\section*{Sticking probability from the step coverage of a contact hole}

\paragraph{Model.}
TiN grows from TiCl$_4$ and NH$_3$ in a blind cylindrical hole of diameter $d$, depth $L$ and aspect ratio $A=L/d\gg1$, at uniform temperature $T$. With ammonia in excess, a TiCl$_4$ molecule of mass $m$ striking the wall is taken to deposit one Ti atom with constant probability $s\ll1$; otherwise it is re-emitted diffusely. The mean free path greatly exceeds $d$, and the film is thin enough for $d$ to be held fixed.

We describe transport by one-dimensional diffusion with the long-tube Knudsen coefficient $D=\bar v d/3$, where $\bar v=\sqrt{8k_BT/\pi m}$. The flux striking the wall is $n\bar v/4$, with $n(z)$ the TiCl$_4$ number density at depth $z$. The balance on a slice,
\begin{equation}
\frac{\pi d^2}{4}\,D\,n''=\pi d\,\frac{s\bar v}{4}\,n ,
\end{equation}
gives $n''=(\phi/L)^2n$ with the Thiele modulus $\phi=A\sqrt{3s}$. Without uptake on the end face, $n'(L)=0$, and the sidewall thickness after time $t$ is
\begin{equation}
h(z)=h_0\,\frac{\cosh[\phi(1-z/L)]}{\cosh\phi},\qquad
h_0=\frac{s\,p\,t}{\rho\sqrt{2\pi mk_BT}} .
\label{eq:profile}
\end{equation}
Here $p=n(0)k_BT$ is the partial pressure at the mouth and $\rho$ the number density of Ti in the film. With $h_L=h(L)$, the step coverage is $h_L/h_0=1/\cosh\phi$.

\paragraph{Problem.}
The following data were made for this exercise. A hole with $d=60$~nm and $L=1200$~nm, coated for $60$~s at $900$~K, has $h_0=2.04$~nm and $h_L=1.31$~nm. Each thickness has standard deviation $\sigma=0.03$~nm, and $A$ has relative standard deviation $\epsilon_A=2\,\%$. These errors are independent; the other inputs are treated as error-free. Take $m=189.7$~amu and an assumed $\rho=50$~nm$^{-3}$. Infer the model's $s$ and $p$, with their uncertainties.

\paragraph{Solution.}
For $0<h_L<h_0$, Eq.~\eqref{eq:profile} has one solution with $\phi>0$:
\begin{equation}
\phi=\operatorname{arcosh}\frac{h_0}{h_L},\qquad
s=\frac{\phi^2}{3A^2},\qquad
p=\frac{\rho h_0\sqrt{2\pi mk_BT}}{s\,t}.
\end{equation}
The coverage $0.642$ yields $\phi=1.01$, $s=8.5 \times 10^{-4}$ and $p=0.31$~Pa. The assumed $\rho$ enters $p$ but not $s$.

\paragraph{Propagation of errors.}
Differentiating $\ln\cosh\phi=\ln h_0-\ln h_L$ gives $\tanh\phi\,\delta\phi=\delta\ln h_0-\delta\ln h_L$. To first order, with $K=2/(\phi\tanh\phi)$,
\begin{align}
\delta\ln s&=K\,(\delta\ln h_0-\delta\ln h_L)-2\,\delta\ln A,\\
\delta\ln p&=\delta\ln h_0-\delta\ln s .
\end{align}
Adding the independent contributions in quadrature,
\begin{align}
\left(\frac{\sigma_s}{s}\right)^2&=K^2\frac{\sigma^2}{h_0^2}+K^2\frac{\sigma^2}{h_L^2}+4\epsilon_A^2,\\
\left(\frac{\sigma_p}{p}\right)^2&=(1-K)^2\frac{\sigma^2}{h_0^2}+K^2\frac{\sigma^2}{h_L^2}+4\epsilon_A^2 .
\end{align}
Here $K=2.58$, so $s$ is uncertain by $8.1\,\%$ and $p$ by $7.5\,\%$. Their errors are anticorrelated: the product $sp$ is fixed by $h_0$ to $1.5\,\%$.

Substituting $h_L=h_0/\cosh\phi$, the thickness errors contribute to $\sigma_s/s$ the amount
\begin{equation}
\frac{2\sigma}{h_0}\,\frac{\sqrt{1+\cosh^2\phi}}{\phi\tanh\phi}.
\end{equation}
This diverges as $\phi\to0$, where the two thicknesses coincide, and as $\phi\to\infty$, where $h_L$ vanishes. At fixed $\sigma/h_0$, numerical minimisation gives $\phi=1.59$. A hole with $A=31$ would thus reduce this contribution from $7.0\,\%$ to $5.5\,\%$.

Compared with the constant contribution $2\epsilon_A=4.0\,\%$ from the aspect ratio, the thickness errors contribute more at every $\phi$, as the figure shows for fixed $\sigma/h_0=1.5\,\%$. Their contribution and the total $\sigma_s/s$ share a broad minimum at $\phi=1.59$ and rise steeply for much smaller or larger $\phi$. Moving there from the given hole, at $\phi=1.01$, lowers the total only from $8.1\,\%$ to $6.8\,\%$.

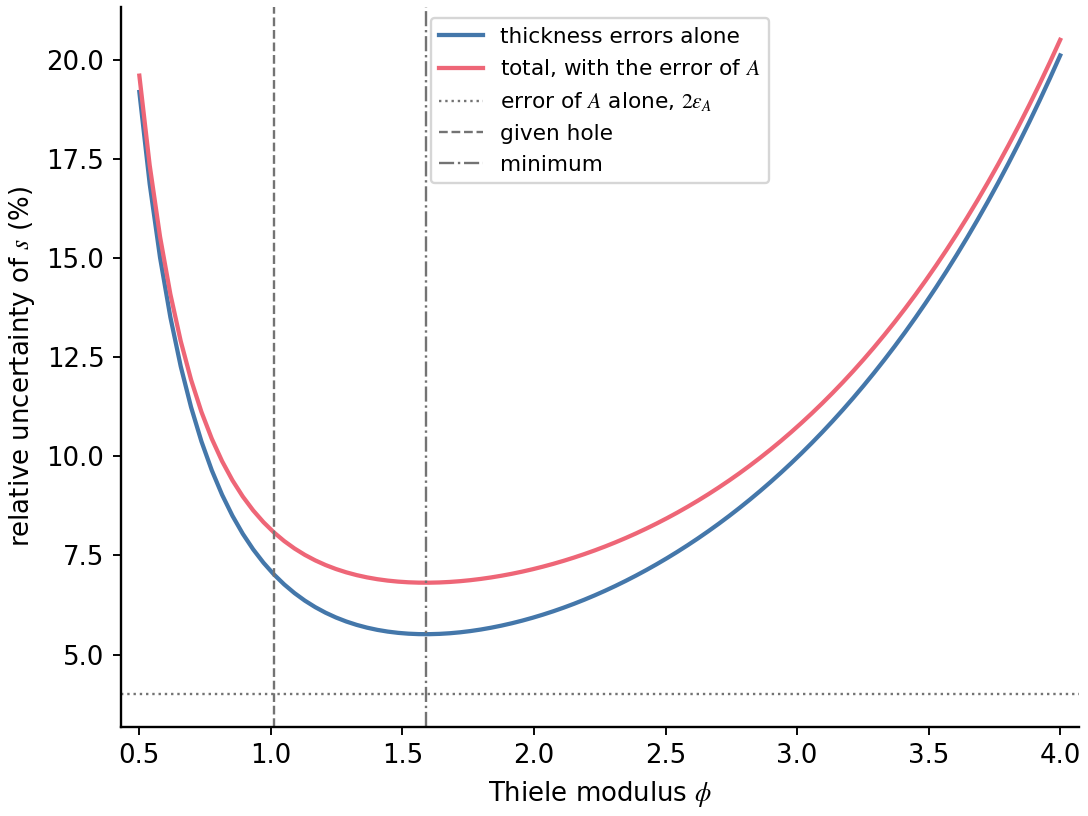

\paragraph{Bias from the end face.}
If the end face reacts with the same $s$, the boundary condition becomes $-Dn'(L)=s\bar v\,n(L)/4$. Then $n\propto\cosh u+\frac{1}{4}\frac{\phi}{A}\sinh u$ with $u=\phi(1-z/L)$, and
\begin{equation}
\frac{h_0}{h_L}=\cosh\phi+\frac{1}{4}\frac{\phi}{A}\sinh\phi .
\label{eq:end}
\end{equation}
For the same data, to first order in $1/A$, $\delta\phi=-\frac{1}{4}\frac{\phi}{A}$ and $\delta\ln s=-\frac{1}{2}\frac{d}{L}$. Solving Eq.~\eqref{eq:end} numerically lowers the inferred $s$ by $2.4\,\%$, less than its standard deviation from the data.